# Aluminium gettering of gold from a single melt column

## The general balance

I take a silicon wafer with $n_0$ atoms per area under an aluminium film with $n_{\rm Al}$ atoms per area, in equilibrium at temperature $T$. My premises are:

- The film has melted completely, solid silicon remains, and aluminium does not enter the solid.
- All the gold is dissolved in the wafer or the melt, and it is too dilute to shift the liquidus or the atom counts.
- The segregation coefficient $K=x_L/x_W$, the gold mole fraction in the melt over that in the wafer, is independent of the gold content.

The melt has the liquidus silicon fraction $x_{\rm Si}(T)$. Conserving aluminium gives the lever rule for the liquid atoms per area, $n_L$, and conserving silicon gives the atoms per area left in the wafer, $n_W$:

$$n_L=\frac{n_{\rm Al}}{1-x_{\rm Si}},\qquad n_W=n_0-x_{\rm Si}\,n_L.\tag{1}$$

With an initially clean film and an initial gold fraction $x_0$ in the wafer, the gold balance reads $x_0n_0=x_Wn_W+Kx_Wn_L$. The share of all gold that stays in the wafer, and the concentration ratio, are therefore

$$f=\frac{x_Wn_W}{x_0n_0}=\frac{1}{1+Kn_L/n_W},\qquad \frac{x_W}{x_0}=\frac{n_0}{n_W}\,f.\tag{2}$$

Both include the gold carried into the melt by the dissolving silicon. The factor $n_0/n_W$ between them expresses the thinning of the wafer.

## One aluminium atom

My model is a column of one aluminium atom and $N$ silicon atoms. In state $m=0,\dots,N$ the melt consists of the aluminium atom followed by $m$ silicon atoms, and $N-m$ atoms remain solid. Each dissolved atom costs a free energy $g>0$, apart from mixing, so state $m$ has weight $q^m$ with $q=e^{-g/k_BT}$.

This counting contains the mixing entropy. The melts of $A$ columns laid end to end, with $M\le N$ silicon atoms in all, have $\binom{A+M-1}{M}$ arrangements, those of an ideal mixture whose first site is aluminium.

The geometric sum and its logarithmic derivative give

$$Z_0=\frac{1-q^{N+1}}{1-q},\qquad \bar m=q\frac{d\ln Z_0}{dq}=\frac{q}{1-q}-\delta,\qquad \delta=\frac{(N+1)\,q^{N+1}}{1-q^{N+1}}.$$

The mean numbers of liquid and solid atoms are

$$\ell=1+\bar m=\frac{1}{1-q}-\delta,\qquad s=N-\bar m.\tag{3}$$

With $x_{\rm Si}=\bar m/\ell$ I get $\ell=1/(1-x_{\rm Si})$, which is the lever rule per aluminium atom. As $N\to\infty$, $\delta$ vanishes and $x_{\rm Si}\to q$. This is the ideal-solution liquidus, where $g+k_BT\ln x_{\rm Si}=0$.

## Adding one gold atom

I give each host atom one slot for gold, with a free energy lower by $\varepsilon$ in the liquid than in the solid. A solid slot then has weight 1 and a liquid slot has weight $\kappa=e^{\varepsilon/k_BT}$. Summing over the melt size and the position of the gold atom,

$$Z_1=\sum_{m=0}^{N}q^m\big[(N-m)+\kappa(1+m)\big]=Z_0\,(s+\kappa\ell).$$

The first term in the bracket collects the states with gold in the solid. Their probability is

$$P=\frac{s}{s+\kappa\ell}=\frac{1}{1+\kappa\ell/s}.\tag{4}$$

Because the bracket is linear in $m$, the gold-free means $\ell$ and $s$ determine $P$ for every $N$, however much the melt size fluctuates.

For one gold atom shared among $A$ independent columns, the partition function is $AZ_0^A(s+\kappa\ell)$, and $P$ is unchanged. The bracket now has slope $\kappa-1$ in $M$, whose gold-free variance is $A\sigma^2$, with $\sigma^2$ the variance of $m$ in one column. The gold atom thus raises the mean of $M$ by

$$\Delta=\frac{(\kappa-1)\,\sigma^2}{s+\kappa\ell}.$$

The shift per column, $\Delta/A$, vanishes for large $A$, so $\ell$ and $s$ are the host counts of the dilute film. The ratio of gold mole fractions is then

$$K=\frac{(1-P)/\ell}{P/s}=\kappa.$$

Setting $n_L=\ell\,n_{\rm Al}$ and $n_W=s\,n_{\rm Al}$ turns (4) into the share $f$ of (2).

## Numbers

I take a 5 µm film on a 600 µm wafer at 950 °C. I assume atom densities of 6 × 10²² cm⁻³ for aluminium and 5 × 10²² cm⁻³ for silicon, and free energies $g$ = 0.1 eV and $\varepsilon$ = 1.0 eV at this temperature. The results below belong to this model system.

These inputs give $q$ = 0.387, $K$ = 1.32 × 10⁴ and $N=n_0/n_{\rm Al}$ = 100. I compare the column with (1) and (2), evaluated at $x_{\rm Si}=q$, for this wafer and three thinner ones:

| $N$ | $\ell$, column | $n_L/n_{\rm Al}$, general | $P$, column | $f$, general |
|---|---|---|---|---|
| 2 | 1.447 | 1.632 | 8.135 × 10⁻⁵ | 6.354 × 10⁻⁵ |
| 5 | 1.612 | 1.632 | 2.064 × 10⁻⁴ | 2.028 × 10⁻⁴ |
| 10 | 1.632 | 1.632 | 4.350 × 10⁻⁴ | 4.349 × 10⁻⁴ |
| 100 | 1.632 | 1.632 | 0.004594 | 0.004594 |

The cutoff $m\le N$ lowers $\ell$ and raises $s$ by $\delta$, so $P$ lies above $f$. For the full wafer $\delta$ is 2.4 × 10⁻⁴⁰, and the two agree to all printed figures.

How many silicon atoms does the column need to reproduce the general balance? I plot $P$ from (4) and $f$ from (2) against $N$, treated as continuous, at fixed $q$ = 0.387 and $K$ = 1.32 × 10⁴. The column's $P$ exceeds $f$ by 28 % at $N=2$ but by only 1.7 % at $N=5$, and the curves merge for thicker wafers as $\delta$ dies away.

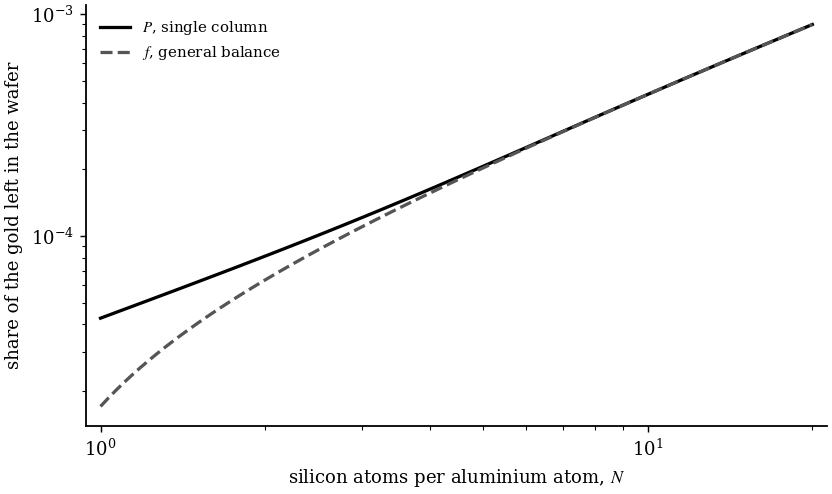

The film's 3.00 × 10¹⁹ atoms per cm² form 4.90 × 10¹⁹ liquid atoms per cm² by dissolving 3.79 µm of silicon. The gettering capacity $Kn_L$, the gold held per area in the melt divided by $x_W$, equals that of solid silicon 12.9 cm thick. The wafer keeps 0.459 % of the gold, and its gold concentration falls to 0.462 % of the initial value.

Counting the aluminium atoms alone at the same $K$, with no silicon dissolved, would leave 0.752 % in the wafer. The dissolved silicon enlarges the capacity by the lever factor $1/(1-x_{\rm Si})$ = 1.63.